# Knee condition for energy-driven hot-carrier damage

## Question

Hot carriers strike bonds at the channel interface of a transistor and break them. The following premises define the model.

1. **Rate.** The breaking rate per bond is
$$R=\int_{E_{th}}^{\infty} f(E)\,\sigma(E)\,dE ,$$
where $E$ is the kinetic energy of a carrier and $f(E)\,dE$ is the flux, per unit area, of carriers with energies between $E$ and $E+dE$.

2. **Cross-section.** For $E>E_{th}$,
$$\sigma(E)=\sigma_0\left(\frac{E-E_{th}}{E_0}\right)^{p},$$
and $\sigma=0$ otherwise. The quantities $\sigma_0$, $E_0$, $E_{th}$ and $p$ are positive constants.

3. **Energy distribution.** A carrier can draw on a voltage drop $V>0$, and the distribution has a knee at $E=qV$, where $q>0$ is the elementary charge. With $\theta_e=k_BT_e$ and $\theta=k_BT$,
$$f(E)=\begin{cases}A\,e^{-E/\theta_e}, & E\le qV,\\[2pt] A\,e^{-qV/\theta_e}\,e^{-(E-qV)/\theta}, & E>qV,\end{cases}$$
with $0<\theta<\theta_e$ and $A>0$ independent of $E$. The two branches agree at $E=qV$, so $f$ is continuous.

4. **Field.** The peak field, of magnitude $F_m$, sets the carrier temperature through $\theta_e=q\lambda F_m$ with a constant mean free path $\lambda$. The lattice temperature $T$ depends on neither $V$ nor $F_m$.

5. **Variables.** $V$ and $F_m$ are treated as independent variables. A partial derivative with respect to one of them holds the other fixed.

The *damage energy* $E^*$ is the energy at which the integrand $g(E)=f(E)\sigma(E)$ is largest.

- **(a)** Find the logarithmic slope of $g$ on each side of the knee.
- **(b)** Show that $g$ has one maximum.
- **(c)** Find the condition under which this maximum lies at the knee.
- **(d)** Find $E^*$ in the remaining cases, and state how it responds to $V$ and to $F_m$.
- **(e)** Find the share of the rate that comes from above the knee, and the response of the total rate to $V$ and to $F_m$.
- **(f)** Evaluate the results for a model long-channel device at 5 V.

## Solution

### (a) Slopes on the two sides of the knee

Measure energies from the damage threshold:
$$x=E-E_{th},\qquad x_K=qV-E_{th}.$$
The integral runs over $x>0$. Taking the logarithm of $g$ turns its product into a sum:
$$\ln g=\text{const}+p\ln x-\begin{cases}x/\theta_e, & x\le x_K,\\ x_K/\theta_e+(x-x_K)/\theta, & x>x_K.\end{cases}$$
The constant contains $A$, $\sigma_0$, $E_0$ and, when $E$ is replaced by $E_{th}+x$, the term $-E_{th}/\theta_e$. None of these depends on $x$. Differentiation gives
$$\frac{d\ln g}{dx}=\begin{cases}\dfrac{p}{x}-\dfrac{1}{\theta_e}, & 0<x<x_K,\\[8pt] \dfrac{p}{x}-\dfrac{1}{\theta}, & x>x_K.\end{cases}\tag{1}$$
If $x_K\le 0$, the first interval is empty and the second line holds for all $x>0$.

The term $p/x$ is the relative growth of the cross-section. The terms $1/\theta_e$ and $1/\theta$ are the relative losses of carriers per unit energy.

### (b) One maximum

The slope (1) decreases strictly as $x$ increases, for two reasons:

- Within each interval, $p/x$ decreases strictly and the other term is constant.
- If $x_K>0$, the slope drops on crossing the knee by $1/\theta-1/\theta_e$, which is positive because $\theta<\theta_e$.

As $x\to0^+$ the slope tends to $+\infty$, because $p>0$. As $x\to\infty$ it tends to $-1/\theta<0$. A strictly decreasing slope with these limits changes sign once, from positive to negative. Since $\ln g$ is continuous, $g$ rises up to the point of the sign change and falls beyond it. That point is the one maximum of $g$.

The sign change can happen in two ways. Either the slope passes through zero inside an interval, or it jumps across zero at the knee.

### (c) Knee condition

Let $x_K>0$. Because the slope decreases strictly, the maximum lies at $x_K$ if and only if the slope just below the knee is not negative and the slope just above it is not positive:
$$\frac{p}{x_K}-\frac1{\theta_e}\ge0,\qquad \frac{p}{x_K}-\frac1{\theta}\le0 .$$
All quantities are positive, so the first inequality gives $x_K\le p\theta_e$ and the second gives $x_K\ge p\theta$. Together,
$$\boxed{\,p\,k_BT\;\le\;qV-E_{th}\;\le\;p\,k_BT_e\,}\tag{2}$$

If $x_K\le0$, the knee lies at or below the threshold, where $g=0$, and cannot be the maximum. Condition (2) excludes this case by itself, since $p\,k_BT>0$.

With strict inequalities in (2), the maximum is a corner: $g$ arrives with a positive slope and leaves with a negative one. With equality on one side, the slope on the corresponding side of the knee vanishes, and the maximum is still at the knee.

Written as a window for the voltage, the condition is
$$\frac{E_{th}+p\theta}{q}\le V\le\frac{E_{th}+p\theta_e}{q}.\tag{3}$$
The window has the width $p(\theta_e-\theta)/q$, which is positive because $\theta_e>\theta$.

### (d) Damage energy in all cases

**Knee above the window,** $x_K>p\theta_e$. The first line of (1) vanishes at $x=p\theta_e$. This point lies below $x_K$, so it belongs to the interval in which that line holds. By part (b) it is the maximum:
$$E^*=E_{th}+p\,k_BT_e .$$

**Knee below the window,** $x_K<p\theta$. The second line of (1) vanishes at $x=p\theta$. This point lies above $x_K$, so it belongs to the interval of the second line and is the maximum:
$$E^*=E_{th}+p\,k_BT .$$

These two cases and condition (2) exhaust the values of $x_K$, because $p\theta<p\theta_e$. One formula contains all three:
$$E^*=E_{th}+\min\!\bigl[p\,k_BT_e,\ \max(p\,k_BT,\ qV-E_{th})\bigr].\tag{4}$$

Substituting $\theta_e=q\lambda F_m$ and differentiating gives the responses inside each case, away from its boundaries:

| Case | $E^*$ | $\partial E^*/\partial V$ | $\partial E^*/\partial F_m$ |
|---|---|---|---|
| $qV-E_{th}<p\theta$ | $E_{th}+p\theta$ | $0$ | $0$ |
| $p\theta<qV-E_{th}<p\theta_e$ | $qV$ | $q$ | $0$ |
| $qV-E_{th}>p\theta_e$ | $E_{th}+pq\lambda F_m$ | $0$ | $pq\lambda$ |

Inside the window the damage energy follows the available voltage and does not respond to the peak field. Above the window the roles are exchanged. In that case a change of $V$ moves $E^*$ if it also changes $F_m$.

### (e) Share above the knee and response of the rate

The damage energy locates the peak of the integrand. The size of the rate requires the integral. Let $x_K>0$ and $B=A\sigma_0/E_0^{\,p}$, and split the rate at the knee, $R=R_<+R_>$.

Below the knee, the substitution $z=x/\theta_e$ gives
$$R_<=B\,e^{-E_{th}/\theta_e}\int_0^{x_K}x^p e^{-x/\theta_e}dx
=B\,e^{-E_{th}/\theta_e}\,\theta_e^{\,p+1}\,\gamma\!\left(p+1,\frac{x_K}{\theta_e}\right).\tag{5}$$
Above the knee, the substitution $z=x/\theta$ gives
$$R_>=B\,e^{-qV/\theta_e}\int_{x_K}^{\infty}x^p e^{-(x-x_K)/\theta}dx
=B\,e^{-qV/\theta_e+x_K/\theta}\,\theta^{\,p+1}\,\Gamma\!\left(p+1,\frac{x_K}{\theta}\right).\tag{6}$$
The incomplete gamma functions are defined by
$$\gamma(a,y)=\int_0^y z^{a-1}e^{-z}dz,\qquad \Gamma(a,y)=\int_y^\infty z^{a-1}e^{-z}dz .$$
The share of the rate from above the knee is $s=R_>/(R_<+R_>)$. The common factor $B$ cancels.

For the responses, $A$ is now also taken to be independent of $V$ and $F_m$.

**Response to the voltage.** Shift the knee energy $qV$ at fixed $\theta_e$. The upper limit of $R_<$ moves, so
$$\frac{\partial R_<}{\partial(qV)}=g(qV).$$
For $R_>$ the lower limit moves, and the integrand also changes. Its dependence on the knee energy is the factor $e^{qV(1/\theta-1/\theta_e)}$, hence
$$\frac{\partial R_>}{\partial(qV)}=-g(qV)+\left(\frac1\theta-\frac1{\theta_e}\right)R_> .$$
In the sum the boundary terms cancel, because $g$ is continuous. Division by $R$ and multiplication by $qV$ give
$$S_V=\frac{\partial\ln R}{\partial\ln V}=qV\left(\frac1\theta-\frac1{\theta_e}\right)s .\tag{7}$$
At fixed field, the voltage therefore acts on the rate in proportion to the share $s$.

**Response to the field.** Both branches of $f$ depend on $\theta_e$ through the factor $e^{-\min(E,qV)/\theta_e}$. Therefore
$$\theta_e\frac{\partial f}{\partial\theta_e}=\frac{\min(E,qV)}{\theta_e}\,f .$$
Since $\theta_e\propto F_m$, the logarithmic derivatives with respect to $\theta_e$ and $F_m$ are equal:
$$S_F=\frac{\partial\ln R}{\partial\ln F_m}=\frac{m}{\theta_e},\qquad m=\frac1R\int_{E_{th}}^\infty \min(E,qV)\,g(E)\,dE .\tag{8}$$
To evaluate $m$, use $\min(E,qV)=E_{th}+x$ below the knee and $\min(E,qV)=qV$ above it. The extra factor $x$ raises the first argument of the gamma function in (5) by one and adds one power of $\theta_e$. Thus
$$m=(1-s)\left[E_{th}+\theta_e\,\frac{\gamma(p+2,x_K/\theta_e)}{\gamma(p+1,x_K/\theta_e)}\right]+s\,qV .\tag{9}$$

Every energy that contributes to $m$ is positive, so $S_F>0$ in all cases with $x_K>0$. Inside the window (3) the field thus still changes the size of the rate, although it does not move the damage energy. The knee condition is a statement about which energy dominates, and it does not make the rate independent of the field.

### (f) Numerical illustration: long-channel device at 5 V

The model device has an available voltage $V=$ 5 V and a lattice temperature $T=$ 300 K. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| peak field $F_m$ | 3 × 10⁵ V/cm |
| mean free path $\lambda$ | 7 nm |
| damage threshold $E_{th}$ | 1.5 eV |
| exponent $p$ | 10 |

All results below belong to this model.

**Step 1: thermal energies.** The field gives $\theta_e=q\lambda F_m=$ 0.210 eV, and the lattice gives $\theta=k_BT=$ 0.0259 eV. The premise $\theta<\theta_e$ is met.

**Step 2: test of the knee condition.** The three energies in (2) are

- $p\,k_BT=$ 0.259 eV,
- $qV-E_{th}=$ 3.50 eV,
- $p\,k_BT_e=$ 2.10 eV.

The middle quantity of (2) exceeds its upper bound, so the integrand does not peak at the knee. The slopes confirm this. Just below the knee, the logarithmic slope is −1.90 per eV, and just above it is −35.8 per eV. Both are negative, so $g$ is already falling when it reaches the knee.

**Step 3: damage energy.** The third case of part (d) applies:
$$E^*=E_{th}+p\,k_BT_e .$$
Its value is 3.60 eV, which lies 1.40 eV below the knee. The integrand at the knee, relative to its maximum, is
$$\frac{g(qV)}{g(E^*)}=\left(\frac{x_K}{p\theta_e}\right)^{p}e^{-(x_K-p\theta_e)/\theta_e},$$
which equals 0.210.

**Step 4: share and responses.** Equations (5) and (6) give a share $s$ of 0.370 percent from above the knee. Equations (7) to (9) then give

- $S_V=$ 0.627 for the voltage at fixed field,
- $S_F=$ 17.7 for the field at fixed voltage.

The rate of this model device responds more strongly to a relative change of the peak field than to an equal relative change of the voltage.

**Step 5: distance from the knee-dominated window.** At the same peak field, equation (3) places the window between 1.76 V and 3.60 V. The device voltage lies above it. If instead the voltage stays at 5 V, the upper bound of (2) is reached at the field
$$F_c=\frac{qV-E_{th}}{p\,q\lambda},$$
which is 5.00 × 10⁵ V/cm. The assumed peak field is smaller than $F_c$.

The available voltage $V$ is varied in the plot of the damage energy (4) for three peak fields, with $T=$ 300 K, $\lambda=$ 7 nm, $E_{th}=$ 1.5 eV and $p=$ 10 held fixed. Inside the window all curves follow the same line $E^*=qV$, and each leaves it for a plateau that lies higher for a larger field. At the device voltage the curve for the assumed field is on its plateau, while the curve for the largest field, which exceeds $F_c$, is still on the common line.

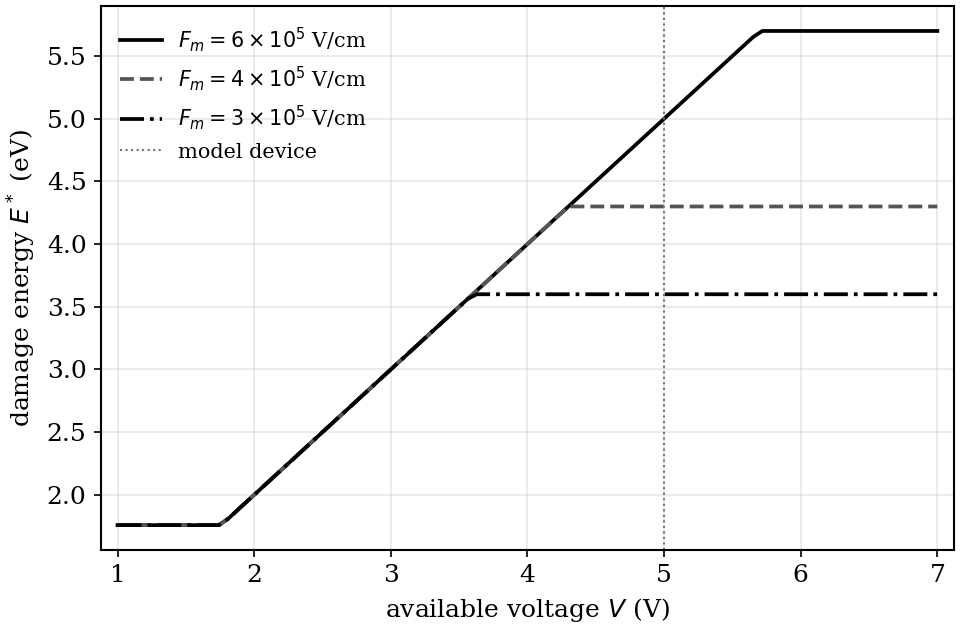

**Answer.** In the model long-channel device the knee lies above the dominant energy. The damage energy is 3.60 eV and is set by the peak field through $E^*=E_{th}+pq\lambda F_m$. It would follow the available voltage, $E^*=qV$, if the voltage were lowered into the window (3) at the same peak field.